# Heavy-trace rejection in a chlorosilane rectifying column

## Statement

A rectifying column purifies a volatile product by passing its vapour upward against a descending stream of its own condensate. The column considered here has $N$ stages, numbered from 1 at the top to $N$ at the bottom, and carries the product together with one less volatile ("heavy") impurity.

The symbols $x$ and $y$ denote mole fractions **of the impurity** in liquid and vapour. Liquid leaves stage $n$ downward with molar flow $L_n$ and composition $x_n$, and vapour leaves it upward with flow $V_n$ and composition $y_n$. The vapour fed beneath the bottom stage has flow $V_{N+1}$ and a prescribed composition $y_{N+1}=y_{\rm in}$, with $0<y_{\rm in}<1$. The liquid leaving the bottom stage is removed from the column. At the top, the condensate is divided into a reflux $L_0>0$, returned to stage 1, and a distillate $D>0$ of composition $x_D$.

### Premises

1. **Steady state.** The two components do not react, and no stream is added or withdrawn between the stages.
2. **Equilibrium stages.** The liquid and vapour leaving a stage are in equilibrium. The volatility ratio, product over impurity, has the same value on every stage:
$$a=\frac{(1-y_n)/(1-x_n)}{y_n/x_n}>1 .$$
3. **Total condenser.** All vapour leaving stage 1 is condensed, so reflux and distillate have its composition: $x_0=x_D=y_1$. The condenser is not counted as a stage.
4. **Uniform enthalpies.** The stages exchange no heat with the surroundings. Every liquid stream, reflux and distillate included, has the same molar enthalpy $h_L$, and every vapour stream has the same molar enthalpy $h_V$. The latent heat is $\lambda=h_V-h_L>0$.
5. **Trace limit.** The equilibrium relation is taken to first order in the impurity fraction, $x_n=a\,y_n$.

### Result

The liquid and vapour flows have the same values $L$ and $V$ throughout the column. Define the reflux ratio $R$, the flow ratio $r$ and the absorption factor $A$ by

$$R=\frac{L}{D},\qquad r=\frac{L}{V}=\frac{R}{R+1},\qquad A=a\,r .$$

The **rejection factor** $S_N=y_{N+1}/x_D$, the impurity fraction of the entering vapour divided by that of the distillate, is

$$S_N=A^N+(1-r)\,\frac{A^N-1}{A-1}\qquad(A\neq1), \tag{1}$$

$$S_N=1+(1-r)\,N\qquad(A=1). \tag{2}$$

At fixed reflux ratio, added stages raise $S_N$ without limit if and only if $A\ge1$, that is,

$$R\ \ge\ R_c=\frac{1}{a-1}. \tag{3}$$

There are three regimes.

| Reflux ratio | Absorption factor | Rejection as $N$ increases |
|---|---|---|
| $R>R_c$ | $A>1$ | grows geometrically, with $S_{N+1}/S_N\to A$ |
| $R=R_c$ | $A=1$ | grows linearly, by $(a-1)/a$ per stage |
| $R<R_c$ | $A<1$ | rises toward the ceiling $S_\infty=1/(1-R/R_c)$ |

If premise 5 is dropped and the other four are kept, the rejection factor lies between $[1-N(a-1)y_{\rm in}]\,S_N$ and $S_N$.

## Proof

### Step 1. The equilibrium line

Premise 2 can be written $a\,y_n(1-x_n)=x_n(1-y_n)$. Solving for the liquid composition gives

$$x_n=\frac{a\,y_n}{1+(a-1)\,y_n}. \tag{4}$$

The right side increases with $y_n$ and exceeds $y_n$ for $0<y_n<1$, so the impurity is enriched in the liquid. Its expansion about $y_n=0$ begins with $a\,y_n$, which is the relation of premise 5. Steps 3 to 6 use this linear relation, and Step 7 returns to equation (4).

### Step 2. Constant flows

Draw a boundary around the condenser and stages 1 to $n$, where $0\le n\le N$; for $n=0$ it encloses the condenser alone. One stream enters, the vapour $V_{n+1}$. Two streams leave, the liquid $L_n$ and the distillate $D$. Let $Q$ be the rate at which the condenser removes heat. By premises 1 and 4, the balances of moles and of energy are

$$V_{n+1}=L_n+D,\qquad V_{n+1}h_V=(L_n+D)\,h_L+Q .$$

Substituting the first into the second gives $V_{n+1}\lambda=Q$. Neither $Q$ nor $\lambda$ depends on $n$, so all vapour flows equal $V=Q/\lambda$ and all liquid flows equal $L=V-D$. It follows that

$$r=\frac{R}{R+1},\qquad \frac{D}{V}=1-r=\frac{1}{R+1},\qquad \frac{Q}{D}=(R+1)\,\lambda , \tag{5}$$

with $0<r<1$.

### Step 3. The stage-to-stage recurrence

The impurity balance over the same boundary is $V y_{n+1}=L x_n+D x_D$. Division by $V$ gives the operating line

$$y_{n+1}=r\,x_n+(1-r)\,x_D . \tag{6}$$

This line connects the two streams that pass each other between stages, whereas the equilibrium relation connects the two streams that leave one stage. Inserting $x_n=a\,y_n$ eliminates the liquid composition:

$$y_{n+1}=A\,y_n+(1-r)\,x_D,\qquad n=1,\dots,N .$$

Now put $S_n=y_{n+1}/x_D$. The total condenser supplies the starting value, because $y_1=x_D$. Hence

$$S_n=A\,S_{n-1}+(1-r),\qquad S_0=1 . \tag{7}$$

### Step 4. Solution of the recurrence

The first two iterations give $S_1=A+(1-r)$ and $S_2=A^2+(1-r)(1+A)$. The general term is

$$S_n=A^n+(1-r)\sum_{k=0}^{n-1}A^k . \tag{8}$$

To prove it, suppose that it holds for $n-1$. Multiplication by $A$ turns the leading term into $A^n$ and shifts the sum to the powers 1 through $n-1$. Adding $1-r$ restores the power 0, which gives equation (8) for $n$ and completes the induction.

Set $n=N$. For $A\ne1$ the geometric sum equals $(A^N-1)/(A-1)$, which proves equation (1). For $A=1$ it consists of $N$ terms equal to 1, which proves equation (2).

A second form shows how the rejection depends on each variable. Subtracting two successive instances of equation (7) gives $S_{n+1}-S_n=A\,(S_n-S_{n-1})$. The first difference is $S_1-S_0=A-r=r(a-1)$. Adding up the differences yields

$$S_N=1+r\,(a-1)\sum_{k=0}^{N-1}A^k . \tag{9}$$

Every term is positive and increases with both $r$ and $a$. For $N\ge1$ the rejection therefore exceeds 1, and it increases with the number of stages, with the reflux ratio and with the volatility ratio.

### Step 5. The reflux threshold

By equation (9), $S_N$ is unbounded in $N$ if and only if the geometric series in $A$ diverges. Since $A$ is positive, this happens if and only if $A\ge1$. To express the condition through the reflux ratio, define

$$g=(a-1)R-1=\frac{R}{R_c}-1 .$$

Equation (5) then gives

$$A-1=\frac{aR-(R+1)}{R+1}=\frac{g}{R+1}=(1-r)\,g . \tag{10}$$

Thus $A-1$ has the sign of $R-R_c$, which proves condition (3). By equation (10), the coefficient $(1-r)/(A-1)$ in equation (1) equals $1/g$, so that

$$S_N=\frac{(1+g)\,A^N-1}{g}\qquad(g\ne0). \tag{11}$$

The three regimes follow.

- For $R>R_c$, both $g$ and $A-1$ are positive. Then $S_N/A^N\to(1+g)/g$, and the ratio $S_{N+1}/S_N$ tends to $A$.
- For $R=R_c$, the flow ratio is $r=1/a$, and equation (2) becomes $S_N=1+N(a-1)/a$.
- For $R<R_c$, the power $A^N$ tends to zero, and $S_N$ rises toward

$$S_\infty=-\frac1g=\frac{1-r}{1-A}=\frac{1}{1-(a-1)R}. \tag{12}$$

The ceiling expresses the limited capacity of the liquid to carry impurity downward. The fraction of the entering impurity that leaves with the bottom liquid is

$$\frac{L\,x_N}{V\,y_{\rm in}}=A\,\frac{S_{N-1}}{S_N}<A .$$

When $A<1$, a fraction greater than $1-A$ must therefore reach the distillate, however many stages there are. In that regime $S_{N-1}/S_N\to1$ as $N$ grows, so $x_N\to a\,y_{\rm in}$. The bottom liquid approaches equilibrium with the entering vapour, a state called a *pinch*.

Combined with equation (5), condition (3) also fixes the cost of unlimited purification. The distillate can be at most the fraction $(a-1)/a$ of the vapour flow, and the condenser must remove at least the heat $a\lambda/(a-1)$ per mole of distillate.

### Step 6. Stages and reflux for a specified purity

Let a rejection $S^*>1$ be required. Setting equation (11) equal to $S^*$ gives $A^N=(1+gS^*)/(1+g)$, with the real solution

$$N^*=\frac{\ln\left[(1+gS^*)/(1+g)\right]}{\ln A}\qquad(g\neq0). \tag{13}$$

For $g=0$, equation (2) gives instead $N^*=a(S^*-1)/(a-1)$. Because the rejection increases with $N$, the number of stages needed is the smallest integer not less than $N^*$.

The quantity $1+g=(a-1)R$ is positive, so the logarithm in equation (13) exists if and only if $1+gS^*>0$. A finite column can therefore meet the specification if and only if

$$R>R_{\min}=\frac{1-1/S^*}{a-1}. \tag{14}$$

This minimum reflux ratio lies below $R_c$ and tends to it as $S^*\to\infty$.

The opposite limit is total reflux, $R\to\infty$, in which $r\to1$ and equation (1) tends to $a^N$. Since $S_N$ increases with $r$, a column that delivers distillate has $S_N<a^N$. Its number of stages must consequently satisfy the Fenske bound

$$N>N_{\min}=\frac{\ln S^*}{\ln a}. \tag{15}$$

### Step 7. Error of the trace limit

Keep premises 1 to 4 and use the full equilibrium relation (4). The operating line (6) is unchanged, since its derivation did not involve equilibrium. Write $\tilde S_n=y_{n+1}/x_D$ for the resulting ratios.

The impurity fraction still increases down the column. Indeed, equation (6) gives $y_2-y_1=r(x_1-y_1)>0$ and $y_{n+2}-y_{n+1}=r(x_{n+1}-x_n)$. Because $x_n$ increases with $y_n$, each positive difference makes the next one positive. Hence $y_n<y_{\rm in}$ on every stage, and equation (4) implies

$$a'\,y_n\le x_n\le a\,y_n,\qquad a'=\frac{a}{1+(a-1)\,y_{\rm in}},$$

where $1<a'<a$. Inserting these inequalities in equation (6) gives

$$a'r\,\tilde S_{n-1}+(1-r)\ \le\ \tilde S_n\ \le\ a\,r\,\tilde S_{n-1}+(1-r).$$

The outer expressions are the recurrence (7) with volatility ratios $a'$ and $a$. All three sequences start from 1, so induction at fixed $r$ yields

$$S_N(a')\le\tilde S_N\le S_N(a). \tag{16}$$

By equation (8), $S_N(a)$ is a polynomial of degree $N$ in $a$ with positive coefficients. Replacing $a$ by $a'$ multiplies each term by at least $(a'/a)^N$. Bernoulli's inequality, $(1+t)^{-N}\ge1-Nt$ for $t\ge0$, then gives the stated bound:

$$1\ \ge\ \frac{\tilde S_N}{S_N(a)}\ \ge\ \left[1+(a-1)y_{\rm in}\right]^{-N}\ \ge\ 1-N(a-1)\,y_{\rm in}. \tag{17}$$

The threshold at finite concentration follows from the same relations. If $a'r\ge1$, the lower bound in (16) grows without limit. If $a'r<1$, note that $y_N<y_{\rm in}$ implies $x_N<a'y_{\rm in}$. Equation (6) at $n=N$ then gives $(1-r)x_D>(1-a'r)\,y_{\rm in}$, so the rejection is bounded. Condition (3) is thus replaced by

$$R\ge R_c'=\frac{1}{a'-1}=\frac{1+(a-1)\,y_{\rm in}}{(a-1)(1-y_{\rm in})}, \tag{18}$$

and $R_c'$ tends to $R_c$ as $y_{\rm in}\to0$.

## Numerical illustration: silicon tetrachloride in trichlorosilane

Take a model mixture in which trichlorosilane, SiHCl₃, is the product and silicon tetrachloride, SiCl₄, is the heavy impurity. The volatility ratio is an assumed parameter, $a$ = 1.8, and the results below are those of this model under the stated premises. The entering vapour has an SiCl₄ mole fraction of 0.001, and the distillate is to contain at most 10⁻⁹. The required rejection is $S^*$ = 1.00 × 10⁶.

Equation (3) gives the threshold $R_c$ = 1.25. Equations (1), (2) and (12) give the following rejection factors, with the limit $a^N$ in the last row.

| $R$ | $A$ | $N$ = 10 | $N$ = 20 | $N$ = 40 | $N\to\infty$ |
|---|---|---|---|---|---|
| 1 | 0.900 | 3.61 | 4.51 | 4.94 | 5 |
| 1.25 | 1 | 5.44 | 9.89 | 18.8 | unbounded |
| 2 | 1.20 | 14.8 | 101 | 3920 | unbounded |
| 3 | 1.35 | 33.8 | 692 | 2.80 × 10⁵ | unbounded |
| total reflux | 1.8 | 357 | 1.27 × 10⁵ | 1.63 × 10¹⁰ | unbounded |

At $R$ = 1, below the threshold, no number of stages brings the SiCl₄ fraction of the distillate under 2.00 × 10⁻⁴, and the specification cannot be met. At any reflux ratio, the bound (15) requires more than 23.5 stages.

Choose $R$ = 3, for which $r$ = 0.750, $A$ = 1.35 and $g$ = 1.40. Equation (13) gives $N^*$ = 44.2, so 45 equilibrium stages are needed. They provide a rejection of 1.26 × 10⁶ and a distillate with an SiCl₄ fraction of 7.96 × 10⁻¹⁰. By equation (5), the distillate is 25 % of the vapour flow.

The three regimes of Step 5 appear when $S_N$ is plotted on a logarithmic axis against $N$, treated as continuous, at $a$ = 1.8. The curve for $R$ = 1 levels off at the ceiling $S_\infty$ = 5, the curve for $R_c$ = 1.25 grows only linearly in $N$, and those for $R$ = 2 and $R$ = 3 approach the straight lines of geometric growth. The required rejection $S^*$ is reached at $N_{\min}$ = 23.5 under total reflux and at $N^*$ = 44.2 for $R$ = 3.

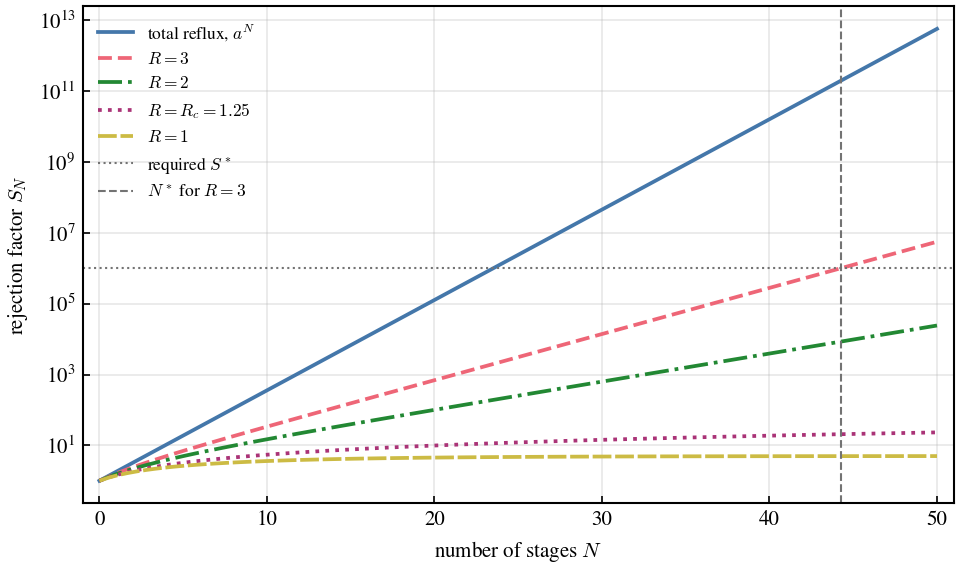

At the given inlet concentration, equation (18) moves the threshold from 1.250 to 1.252. By the bound (17), the full equilibrium relation lowers the rejection of the chosen column by at most 3.6 %. The inequalities (16) place the SiCl₄ fraction of its distillate between 7.96 × 10⁻¹⁰ and 8.24 × 10⁻¹⁰, so the model column meets the specification with or without the trace limit.